\section*{From the hysteresis loop to the energy exponent}

A solder joint is cycled between equal and opposite stresses until it fails after $N$ cycles. Two power laws are known for it: one links stress to plastic strain, the other links plastic strain to life. Together with the Masing rule for the shape of the loop, they fix how the energy dissipated per cycle varies with life. Two derivations follow. At each stop, write down your prediction before reading on.

\section{Premises and conventions}

The stress $\sigma$ and the plastic strain $\varepsilon_p$ are uniaxial, and strains are small. The stabilised loop is closed and symmetric about the origin. Its amplitudes are $\sigma_a$ and $\varepsilon_a$, and its full ranges are $\Delta\sigma=2\sigma_a$ and $\Delta\varepsilon_p=2\varepsilon_a$. The tips of loops of different size lie on the cyclic curve
\begin{equation}
\varepsilon_a=\left(\frac{\sigma_a}{K'}\right)^{1/n'},\qquad K'>0,\quad 0<n'<1 .
\label{cyclic}
\end{equation}
Stronger cyclic hardening means a larger $n'$ here: stress then rises by a larger factor for a given factor in plastic strain.

The Masing rule gives the shape of the branches. Let $x$ and $y$ be the magnitudes of the changes in plastic strain and stress since the last reversal. Each branch is the cyclic curve magnified by two along both axes:
\begin{equation}
\frac{x}{2}=\left(\frac{y/2}{K'}\right)^{1/n'} .
\label{masing}
\end{equation}
Life follows the Coffin--Manson law, written for the full plastic strain range:
\begin{equation}
\Delta\varepsilon_p=A\,N^{c},\qquad A>0,\quad c<0 .
\label{cm}
\end{equation}
The loop energy is the work per unit volume and cycle,
\begin{equation}
W=\oint\sigma\,d\varepsilon_p .
\label{work}
\end{equation}
With a constant elastic modulus $E$, the elastic strain $\sigma/E$ adds $\oint\sigma\,d\sigma/E=0$, so the total strain gives the same area.

The claim to be derived has two parts:
\begin{equation}
W=\frac{1-n'}{1+n'}\,\Delta\sigma\,\Delta\varepsilon_p,
\qquad
W\propto N^{c(1+n')} .
\label{claim}
\end{equation}
In Morrow's form, $N^{m}W$ is constant, with the positive energy exponent $m=-c(1+n')$.

\section{First derivation: integrate along the branches}

Solve the Masing rule (\ref{masing}) for the stress change:
\begin{equation}
\frac{y(x)}{2}=K'\left(\frac{x}{2}\right)^{n'} .
\label{branch}
\end{equation}

\paragraph{Predict.} What is $y$ when the branch has covered the full strain range, $x=\Delta\varepsilon_p$?

\paragraph{Check.} There $x/2=\varepsilon_a$, and the cyclic curve (\ref{cyclic}) gives $K'\varepsilon_a^{n'}=\sigma_a$. Hence $y=2\sigma_a=\Delta\sigma$. The branch ends at the opposite tip, so the loop closes. Dividing (\ref{branch}) by its end value removes $K'$:
\begin{equation}
y(x)=\Delta\sigma\left(\frac{x}{\Delta\varepsilon_p}\right)^{n'} .
\label{scaled}
\end{equation}

Now follow the loop from its lower tip. On the rising branch the stress is $-\sigma_a+y$ and the strain increment is $dx$. On the falling branch the stress is $\sigma_a-y$.

\paragraph{Predict.} Does the falling branch contribute the same work as the rising branch, or the opposite work?

\paragraph{Check.} Its strain increment is $-dx$. The two minus signs combine:
\begin{equation}
(\sigma_a-y)(-dx)=(-\sigma_a+y)\,dx .
\label{signs}
\end{equation}
Both branches contribute equally, and the loop energy is
\begin{equation}
W=2\int_0^{\Delta\varepsilon_p}(y-\sigma_a)\,dx
=2\int_0^{\Delta\varepsilon_p}y\,dx-\Delta\sigma\,\Delta\varepsilon_p .
\label{twobranches}
\end{equation}

\paragraph{Predict.} The remaining integral is the area under a power law inside a rectangle with sides $\Delta\sigma$ and $\Delta\varepsilon_p$. What fraction of the rectangle does it fill?

\paragraph{Check.} Inserting (\ref{scaled}) gives
\begin{equation}
\int_0^{\Delta\varepsilon_p}y\,dx
=\frac{\Delta\sigma}{\Delta\varepsilon_p^{\,n'}}\,
\frac{\Delta\varepsilon_p^{\,1+n'}}{1+n'}
=\frac{\Delta\sigma\,\Delta\varepsilon_p}{1+n'} .
\label{under}
\end{equation}
The fraction is $1/(1+n')$. Therefore
\begin{equation}
W=\left(\frac{2}{1+n'}-1\right)\Delta\sigma\,\Delta\varepsilon_p
=\frac{1-n'}{1+n'}\,\Delta\sigma\,\Delta\varepsilon_p .
\label{area}
\end{equation}

Two limits test the factor. As $n'\to0$, the branches approach horizontal lines joined by vertical sides, and the area tends to the full rectangle. As $n'\to1$, both branches approach the same diagonal, and the area tends to zero. Equation (\ref{area}) gives both results.

\paragraph{Predict.} If the plastic strain range doubles, does $W$ double, or does it grow by more?

\paragraph{Check.} The stress range grows too. From (\ref{cyclic}),
\begin{equation}
\frac{\Delta\sigma}{2}=K'\left(\frac{\Delta\varepsilon_p}{2}\right)^{n'} ,
\label{stressrange}
\end{equation}
so $W$ contains one power of $\Delta\varepsilon_p$ from the strain side and $n'$ powers from the stress side. It grows by the factor $2^{1+n'}$, so it more than doubles. Inserting the life law (\ref{cm}) gives
\begin{equation}
W=\frac{1-n'}{1+n'}\,2^{1-n'}K'A^{1+n'}\,N^{c(1+n')} .
\label{morrow}
\end{equation}
The factor in front of $N^{c(1+n')}$ does not depend on $N$. This completes the first derivation.

\section{Second derivation: add up the friction work}

The second route finds the dissipated energy without computing the area between branches. Represent the plastic strain by many elements in series, all carrying the stress $\sigma$. Each element is a friction slider with threshold stress $k$, in parallel with a linear spring. Let $q$ be the stress in that spring. The elements with thresholds between $k$ and $k+dk$ contribute the plastic strain $q\,\rho(k)\,dk$, where $\rho(k)\geq0$ is a density still to be found. The slider carries $\sigma-q$ and holds as long as $|\sigma-q|<k$.

Start with every spring relaxed and raise the stress to $\sigma_a$.

\paragraph{Predict.} Which elements have slipped, and what is $q$ in each of them?

\paragraph{Check.} Those with $k<\sigma_a$ have slipped, and their sliders carry $k$. Their springs carry the rest, $q=\sigma_a-k$. Elements with $k\geq\sigma_a$ keep $q=0$. The strain at the upper tip is then
\begin{equation}
\varepsilon_a(\sigma_a)=\int_0^{\sigma_a}(\sigma_a-k)\,\rho(k)\,dk .
\label{tip}
\end{equation}
Two derivatives with respect to $\sigma_a$ leave $\rho(\sigma_a)$ on the right. With $p=1/n'>1$, the cyclic curve (\ref{cyclic}) therefore requires
\begin{equation}
\rho(k)=\frac{p(p-1)}{K'^{\,p}}\,k^{p-2} .
\label{density}
\end{equation}
This density is positive because $p>1$. Putting it back into (\ref{tip}) returns $\varepsilon_a=(\sigma_a/K')^p$, so no integration constant is missing.

Next, reverse the load and lower the stress by $y$. A slider that carried $+k$ must reach $-k$ before it slips back, which takes a stress change of $2k$. After that, its spring stress falls by $y-2k$. The total strain change is
\begin{equation}
x=\int_0^{y/2}(y-2k)\,\rho(k)\,dk
=2\int_0^{y/2}\left(\frac{y}{2}-k\right)\rho(k)\,dk
=2\left(\frac{y/2}{K'}\right)^{p} .
\label{recover}
\end{equation}
This is the Masing rule (\ref{masing}). The slider model thus produces the same loop as the first derivation.

\paragraph{Predict.} The applied stress works on springs and sliders. Which part of the work remains after a full cycle?

\paragraph{Check.} During upward slip $\sigma=q+k$ and $dq>0$. During downward slip $\sigma=q-k$ and $dq<0$. Both cases are covered by
\begin{equation}
\sigma\,dq=q\,dq+k\,|dq| .
\label{split}
\end{equation}
The spring term integrates to zero because $q$ returns to its initial value. The friction term remains. In one cycle $q$ runs from $\sigma_a-k$ to $-(\sigma_a-k)$ and back, a total path of $4(\sigma_a-k)$. Summing over all slipping elements gives
\begin{equation}
W=4\int_0^{\sigma_a}k\,(\sigma_a-k)\,\rho(k)\,dk .
\label{friction}
\end{equation}

\paragraph{Predict.} Substitute $k=\sigma_a u$. Which power of $\sigma_a$ comes out of the integral?

\paragraph{Check.} The factors $k$, $(\sigma_a-k)$ and $dk$ supply three powers, and $\rho$ supplies $p-2$. The total is $p+1$:
\begin{equation}
W=\frac{4\,\sigma_a^{\,p+1}}{K'^{\,p}}\;p(p-1)\int_0^1u^{p-1}(1-u)\,du .
\label{dimensionless}
\end{equation}
The integral equals $1/p-1/(p+1)=1/[p(p+1)]$. With $\varepsilon_a=(\sigma_a/K')^p$,
\begin{equation}
W=4\,\frac{p-1}{p+1}\,\sigma_a\varepsilon_a
=\frac{1-n'}{1+n'}\,\Delta\sigma\,\Delta\varepsilon_p .
\label{secondarea}
\end{equation}
The last step uses $4\sigma_a\varepsilon_a=\Delta\sigma\,\Delta\varepsilon_p$ and multiplies numerator and denominator of the fraction by $n'$.

For the exponent, stay with stress as the variable. The life law (\ref{cm}) and the cyclic curve (\ref{cyclic}) give $\sigma_a\propto\varepsilon_a^{n'}\propto N^{cn'}$. Since (\ref{dimensionless}) states $W\propto\sigma_a^{\,1+1/n'}$,
\begin{equation}
W\propto N^{cn'(1+1/n')}=N^{c(1+n')} .
\label{secondmorrow}
\end{equation}
Both parts of (\ref{claim}) have been derived again.

\section{A model SnBi joint with stronger hardening}

Compare two model joints that stand for SnBi solder. Their parameters are assumed, so the results belong to the models. Model A has the assumed exponent $n'=0.1$. Model B hardens more strongly, with the assumed value $n'=0.25$. Both have the assumed life parameters $c=-0.6$ and $A=0.8$. At the chosen plastic strain range of 0.01, both have an assumed stress range of 60 MPa. This common point fixes $K'$ for each model through (\ref{stressrange}).

\paragraph{Predict.} At the common point, which model dissipates more energy per cycle? Which has the larger energy exponent $m$?

\paragraph{Check.} The product $\Delta\sigma\,\Delta\varepsilon_p$ is the same, while $(1-n')/(1+n')$ falls as $n'$ rises. Model A therefore dissipates more. The exponent $m=-c(1+n')$ rises with $n'$, so it is larger in model B. The second energy row below is for half the plastic strain range, 0.00500.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model A & Model B \\
\hline
$K'$ in MPa & 51.0 & 113 \\
$W$ at the common point, in kJ/m$^3$ & 491 & 360 \\
$W$ at half the strain range, in kJ/m$^3$ & 229 & 151 \\
Energy exponent $m$ & 0.66 & 0.75 \\
Life factor when $W$ is halved & 2.86 & 2.52 \\
\hline
\end{tabular}
\end{center}

The life law gives 1485 cycles at the common point and 4716 cycles at half the strain range. These lives are the same for both models because $A$ and $c$ are the same.

The loop energy of model B falls more steeply with life than that of model A, and it is the lower of the two throughout the plotted range. The figure shows $W$ against $N$ on logarithmic axes, where each model gives a straight line of slope $-m$. Both lines use $c=-0.6$, $A=0.8$ and the common stress range of 60 MPa at the plastic strain range 0.01, whose life is marked.

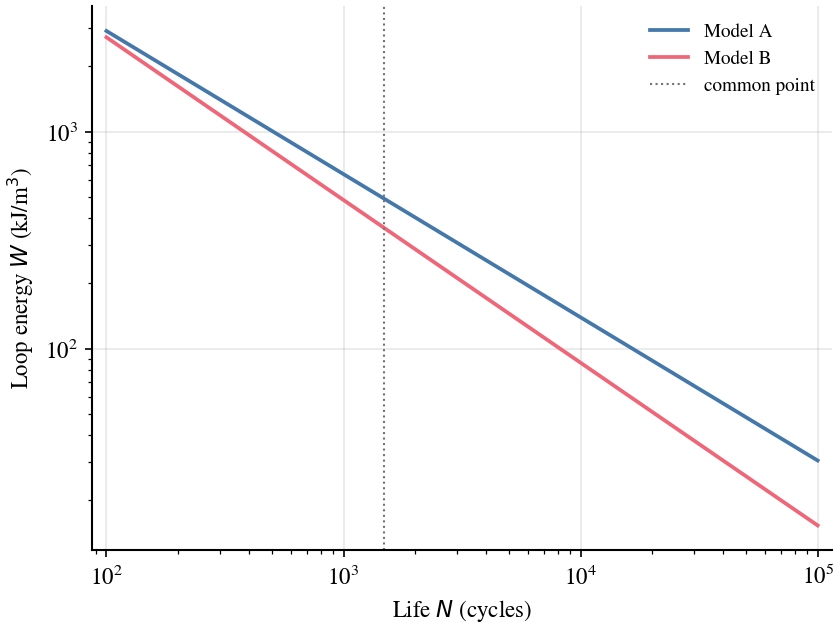

\paragraph{Predict.} Suppose a design change halves the loop energy. Why does model B gain less life, although its exponent $m$ is larger?

\paragraph{Check.} Solving Morrow's form for life gives $N\propto W^{-1/m}$. Halving $W$ multiplies $N$ by $2^{1/m}$, and this factor falls as $m$ rises. In terms of strain, the energy of model B drops faster with $\Delta\varepsilon_p$. A smaller reduction in strain therefore suffices to halve it, and the strain sets the life.

\section{What each route assumes}

Both routes use a closed, symmetric, stabilised loop, the power law (\ref{cyclic}) with constant $K'$ and $n'$, and the life law (\ref{cm}) with constant $A$ and $c$. The constants must hold over the whole range of amplitudes and lives to which the exponent is applied.

\paragraph{The branch integral} takes the Masing rule as a premise. It needs no picture of the processes inside the solder. The condition $n'<1$ enters through the sign of the result: it makes the loop area positive.

\paragraph{The friction sum} assumes a series of sliders with constant thresholds, linear springs and an initially relaxed state. It needs $n'<1$ earlier, to make the density $\rho$ positive. In return, the Masing rule is a result of this route, equation (\ref{recover}), and the energy is identified as friction work.

The life law enters each route at the last step. The area formula in (\ref{claim}) therefore holds without it, while the energy exponent needs both power laws.